# How a free carrier is captured without emitting light

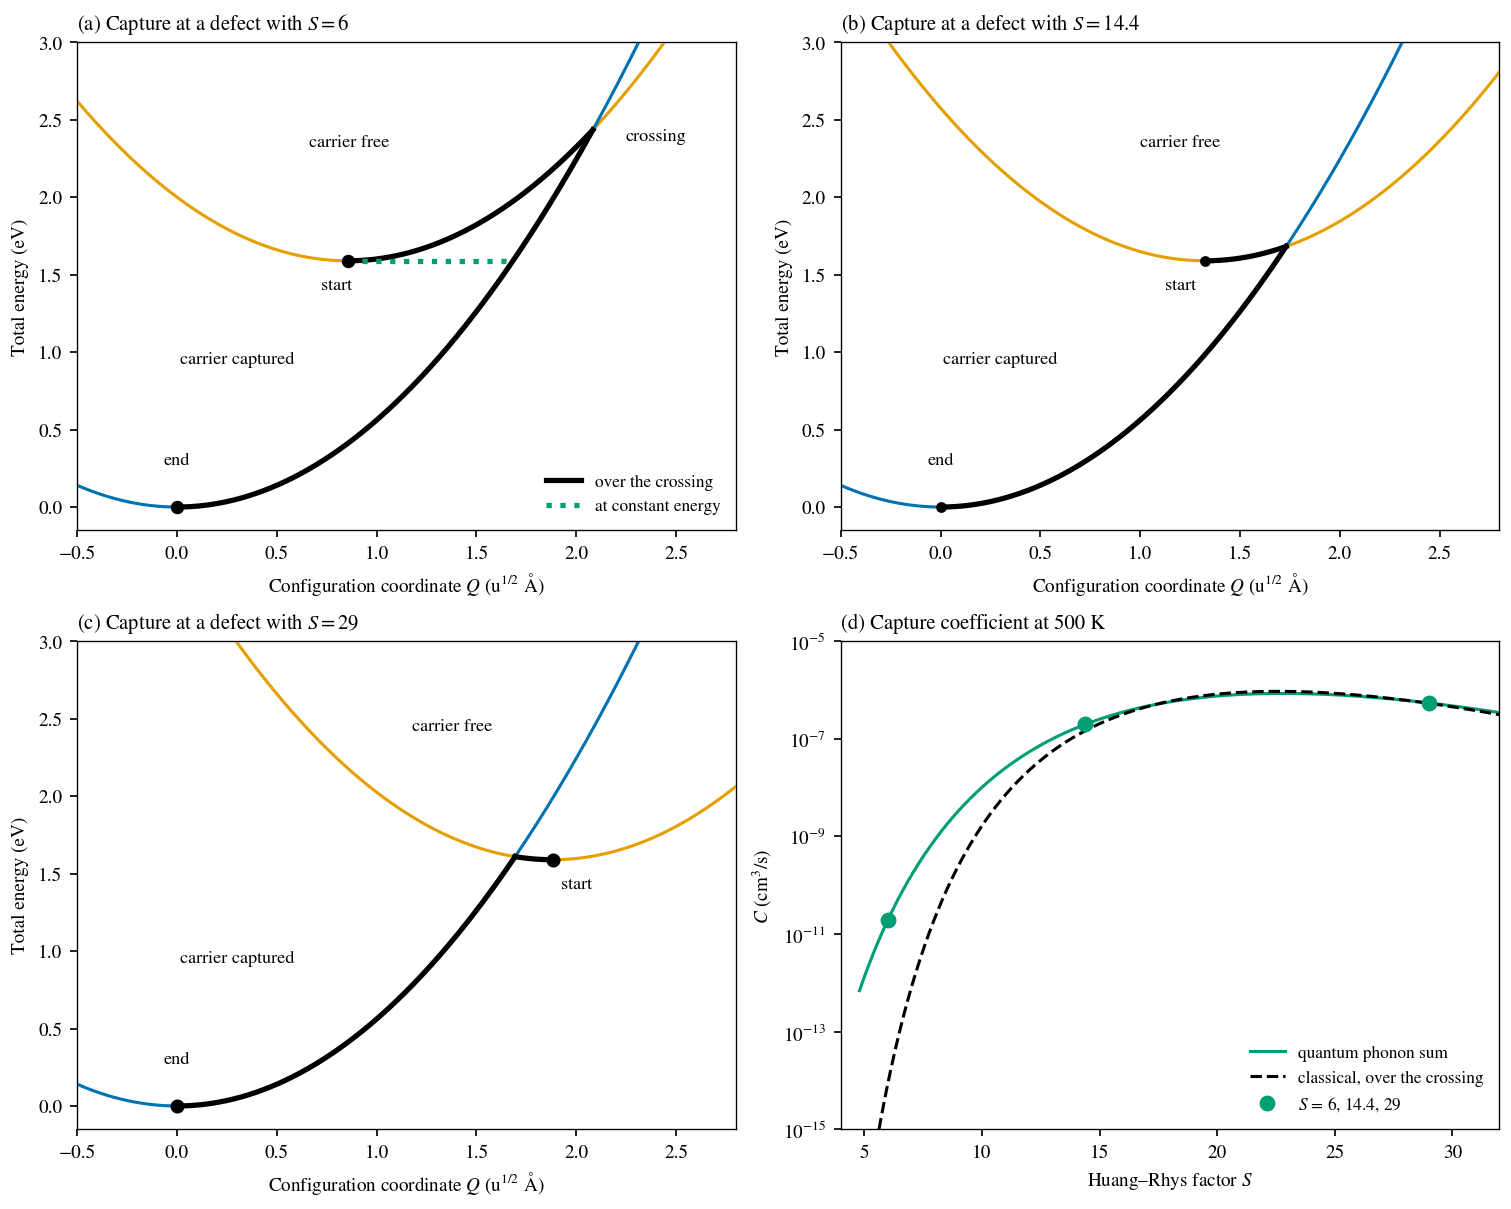

Follow one charge carrier in a semiconductor as a defect captures it. The model has one effective lattice vibration, with mass, screening and phonons like those of 4H-SiC. From (a) to (c) only the coupling between carrier and lattice changes.

**1. The carrier is free.** The lattice rests at "start", the bottom of the orange curve. The coordinate $Q$ measures how far the atoms are displaced, weighted by their masses. Once the carrier is bound, the atoms prefer another arrangement, "end", which lies $\Delta E = 1.59$ eV lower. No photon is emitted, so this energy must go into phonons of $\hbar\omega = 0.0685$ eV, about 23 of them.

**2. It can't simply drop.** In (a), go straight down from "start" to the blue curve. The fall is more than 1 eV. Atoms at rest can't suddenly turn that much energy into motion, so the carrier stays free. If the atoms move classically, it can change state only where both curves have the same energy at the same $Q$: at the crossing.

**3. The lattice has to bring it there.** Follow the black path in (a). It first leads to the right, away from "end". Thermal motion must distort the lattice further in the wrong direction before the carrier can be bound. The climb is about 0.85 eV, while $k_BT$ at 500 K is 0.043 eV. The Boltzmann factor is therefore about $e^{-20} \approx 2\times10^{-9}$.

**4. At the crossing, the carrier may become bound.** If it does, the lattice is left high on the blue curve, far from its new rest position. It swings down and the vibration dies away into the crystal. The borrowed climbing energy is returned along with the 1.59 eV.

**5. Stronger coupling lowers the climb.** The height of the blue curve at the $Q$ of "start" is the relaxation energy $\lambda$, and the Huang–Rhys factor $S = \lambda/\hbar\omega$ counts it in phonons. A larger $S$ moves "start" to the right, where the blue curve is higher. In (b) the climb has shrunk to about 0.1 eV, and the Boltzmann factor is about 0.1. That is a gain of more than seven powers of ten over (a). The dashed curve in (d), which counts only passages over the crossing, rises by about as much between the first two markers. It shows the capture coefficient $C$, the capture rate per carrier divided by the density of defects.

**6. The climb vanishes, then returns.** When the blue curve passes exactly through "start", $\lambda = \Delta E$ and the carrier needs no thermal help. This happens at

$$S = \frac{1.59}{0.0685} \approx 23.2.$$

Compare this with the top of the curves in (d). In (c), $S$ is already beyond that value: the crossing lies on the left of "start", and the lattice moves towards "end" from the beginning. A small climb has reappeared, so still stronger coupling now slows capture.

**7. The lattice is quantum mechanical.** Go back to (a) and the dotted line. It joins "start" to the point where a lattice with the carrier bound, vibrating with the same energy, would turn round. A classical lattice without thermal energy can't leave "start", but a vibrational wave function has a tail beneath the orange curve. Through this tail it overlaps with the vibrations of the bound state, and the carrier can be captured without the full climb. The teal curve in (d) sums these quantum transitions, including those from thermally excited vibrations. At $S = 6$, count the powers of ten between the marker and the dashed curve below it: that is how far the purely classical route falls short.

**8. The same quantum motion costs a little at the top.** Between $S \approx 17$ and $28$ the teal curve runs slightly *below* the dashed one. Zero-point motion spreads the lattice more widely than heat alone would. It is found more often far from "start", but less often close to it, where the crossing now lies. In the formula for the spread, $k_BT$ is replaced by

$$\frac{\hbar\omega}{2}\coth\frac{\hbar\omega}{2k_BT} \approx 0.052\ \text{eV}.$$

Where no climb is needed, the rate varies as one over the square root of this energy. The expected ratio of teal to dashed is $\sqrt{0.043/0.052} \approx 0.91$, which matches the narrow gap at the maximum. Quantum motion thus helps the carrier most where the crossing is hard to reach, and slightly hinders it where the crossing is already at "start".

Cost: the run behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
